\section*{Does faster catalysis always move a cobaloxime wave to more positive potentials?}

\textbf{Question.} I am modelling voltammograms of H$_2$ evolution by a cobaloxime that works through a Co(III) hydride:
\begin{align*}
\mathrm{Co^{II}} + e^- &\rightleftharpoons \mathrm{Co^{I}}, & \mathrm{Co^{I}} + \mathrm{H^+} &\xrightarrow{k_1} \mathrm{Co^{III}H},\\
\mathrm{Co^{III}H} + e^- &\to \mathrm{Co^{II}H}, & \mathrm{Co^{II}H} + \mathrm{H^+} &\xrightarrow{k_2} \mathrm{Co^{II}} + \mathrm{H_2}.
\end{align*}
The hydride is easier to reduce than Co(II). Starting from one reference case, I want to change one thing at a time:
\begin{enumerate}
\item make $k_2$ ten times larger;
\item make $k_1$ ten times larger;
\item make the acid concentration four times larger;
\item double the scan rate.
\end{enumerate}
Which way do the foot, the plateau and the half-wave potential go, and by how much? Must a faster step move the half-wave potential to the positive side?

\bigskip
\textbf{Answer.} No. A faster second protonation raises the plateau and moves the half-wave potential to the \emph{negative} side. A faster first protonation moves it to the positive side. The wave equation shows why.

\subsection*{The wave equation}

Reduction current counts as positive, and $x$ is the distance from a planar electrode of area $A$. The premises are:
\begin{itemize}
\item The solution is unstirred and initially holds all the catalyst as Co(II), at concentration $C$. All catalyst species have the same diffusion coefficient $D$.
\item Acid is in such excess that its concentration stays uniform. Both protonations are irreversible and first order in acid, so $k_1$ and $k_2$ are pseudo-first-order constants proportional to the acid concentration.
\item The Co(II)/Co(I) couple, of standard potential $E^0$, is Nernstian at the electrode. The hydride is reduced at the electrode alone, and so easily that its concentration there is zero.
\item Both $k_1$ and $k_2$ are much larger than $Fv/RT$, where $v$ is the scan rate. The reaction layers are then stationary and thin compared with the diffusion layer, whose thickness is of order $\delta=(DRT/Fv)^{1/2}$.
\end{itemize}

Let $p$, $q$, $h$ and $z$ be the concentrations of Co(II), Co(I), Co(III)H and Co(II)H, with subscript 0 at the electrode. Co(I) obeys $Dq''=k_1q$ and the hydride obeys $Dh''=-k_1q$. Hence
\begin{equation}
q=q_0e^{-x/\mu_1},\qquad h=q_0\left(1-e^{-x/\mu_1}\right),\qquad \mu_1=\sqrt{D/k_1}.
\end{equation}
A term linear in $x$ has been dropped from $h$. Its slope is of order $q_0/\delta$, smaller than the slope $q_0/\mu_1$ at the electrode by the factor $\mu_1/\delta$. So, in this limit, the hydride flux back to the electrode equals the flux of Co(I) away from it, and both electron transfers carry the same current.

The Co(II)H formed at the electrode decays as $z=z_0e^{-x/\mu_2}$ with $\mu_2=\sqrt{D/k_2}$. Equating its flux to that of the hydride gives
\begin{equation}
\sqrt{Dk_2}\,z_0=\sqrt{Dk_1}\,q_0,\qquad\text{so}\qquad z_0=r\,q_0,\qquad r=\sqrt{k_1/k_2}.
\end{equation}
The sum $p+q+h+z$ obeys the plain diffusion equation, has no flux at the electrode and starts uniform, so it remains $C$. With $h_0=0$ and the Nernst law $p_0=q_0\exp[F(E-E^0)/RT]$, this fixes $q_0$. The current $i=2FA\sqrt{Dk_1}\,q_0$ becomes
\begin{equation}
i=\frac{2FAC\sqrt{Dk_1}}{1+r+\exp[F(E-E^0)/RT]}.
\end{equation}

Three readings follow. At the foot, where the exponential dominates,
\begin{equation}
i_{\mathrm{foot}}=2FAC\sqrt{Dk_1}\;e^{-F(E-E^0)/RT},
\end{equation}
which contains $k_1$ but not $k_2$. On the plateau, where the exponential vanishes,
\begin{equation}
i_{\mathrm{pl}}=\frac{2FAC\sqrt{D}}{1/\sqrt{k_1}+1/\sqrt{k_2}},
\end{equation}
so the slower step has the larger term. The current is half of $i_{\mathrm{pl}}$ at
\begin{equation}
E_{1/2}=E^0+\frac{RT}{F}\ln\left(1+\sqrt{k_1/k_2}\right).
\end{equation}
Since $i_{\mathrm{foot}}=i_{\mathrm{pl}}\exp[-F(E-E_{1/2})/RT]$, any change at fixed $E^0$ and $T$ obeys
\begin{equation}
\Delta E_{1/2}=\frac{RT}{F}\ln\frac{\text{factor on the foot}}{\text{factor on the plateau}}.
\end{equation}
This is the rule for predicting the shifts.

\subsection*{Reasoning first}

Take a reference case in which the second protonation is the slower one.

\textbf{1. Larger $k_2$.} The foot does not contain $k_2$, so it stays. The plateau rises, by a factor below $\sqrt{10}$ because one of its two terms is unchanged. By the rule, $E_{1/2}$ moves negative. The current is nevertheless larger at every potential: the wave climbs further along the same foot, and so reaches half its height later.

\textbf{2. Larger $k_1$.} The foot rises by $\sqrt{10}$. The plateau rises less, since the term of the slower step is unchanged. $E_{1/2}$ therefore moves positive.

\textbf{3. More acid.} Both rate constants grow fourfold and $r$ is unchanged. The current doubles at every potential, and $E_{1/2}$ stays.

\textbf{4. Faster scan.} The scan rate does not appear in the wave equation. Nothing changes as long as both rate constants remain much larger than $Fv/RT$.

\subsection*{Then the calculation}

For the reference case I take 298 K and 0.1 V/s, with these assumed model parameters: $k_1=$ 10⁵ s$^{-1}$, $k_2=$ 1000 s$^{-1}$, $D=$ 10⁻⁵ cm$^2$/s, $C=$ 0.1 mol/m$^3$ and $A=$ 0.1 cm$^2$. The results belong to this model, not to a particular cobaloxime.

Here $r=$ 10.0 and $RT/F=$ 25.7 mV. The plateau current is 0.175 mA, and $E_{1/2}$ lies 61.6 mV positive of $E^0$. On the plateau a fraction $r/(1+r)=$ 0.909 of the catalyst at the electrode surface is Co(II)H, waiting for its proton.

The table gives the factors by which the currents change. The foot is sampled at 0.2 V positive of $E^0$, using the full wave equation.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Foot & Plateau & $\Delta E_{1/2}$ (mV)\\
\hline
$k_2\times 10$ & 1.003 & 2.64 & $-$25.0\\
$k_1\times 10$ & 3.134 & 1.07 & $+$27.9\\
acid $\times 4$ & 2 & 2 & 0\\
$v\times 2$ & 1 & 1 & 0\\
\hline
\end{tabular}
\end{center}

The first two rows are complementary. Accelerating the slow step more than doubles the plateau and leaves the foot almost where it was. Accelerating the fast step multiplies the foot by about three but adds less than a tenth to the plateau. In the last row, the smaller rate constant is still 128 times $Fv/RT$ after the scan rate has doubled, so the premise of thin, stationary layers is kept.

The current $i$ is plotted on a logarithmic scale against $E-E^0$ for the reference case ($k_1=$ 10⁵ s$^{-1}$, $k_2=$ 1000 s$^{-1}$) and with either constant made ten times larger, while $T$, $D$, $C$ and $A$ keep their reference values. With the larger $k_2$ the wave follows the reference foot to a higher plateau, and its half-wave point lies further negative. With the larger $k_1$ the foot is raised but the plateau hardly changes, and the half-wave point lies further positive.

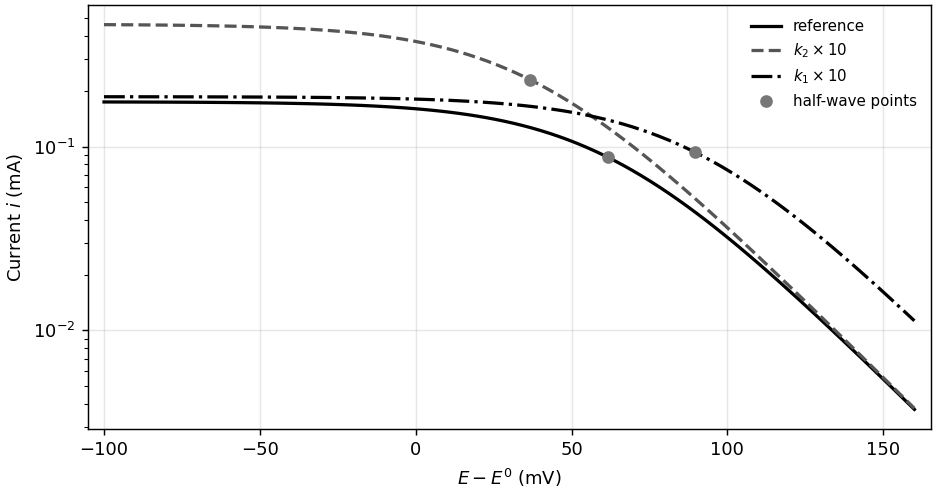

\subsection*{Reading the constants back}

With $A$, $C$, $D$ and $E^0$ known, the foot gives $k_1$. The plateau then gives the other constant:
\begin{equation}
\frac{1}{\sqrt{k_2}}=\frac{2FAC\sqrt{D}}{i_{\mathrm{pl}}}-\frac{1}{\sqrt{k_1}}.
\end{equation}
Leaving out the last term assigns the whole plateau to the second protonation. In the reference case that would return 826 s$^{-1}$ instead of 1000 s$^{-1}$.

So a half-wave potential that moves negative does not by itself mean a slower catalyst. Look at the foot as well: if it has stayed while the plateau has risen, then under these premises, with $A$, $C$, $D$, $E^0$ and $T$ fixed, $k_2$ has increased.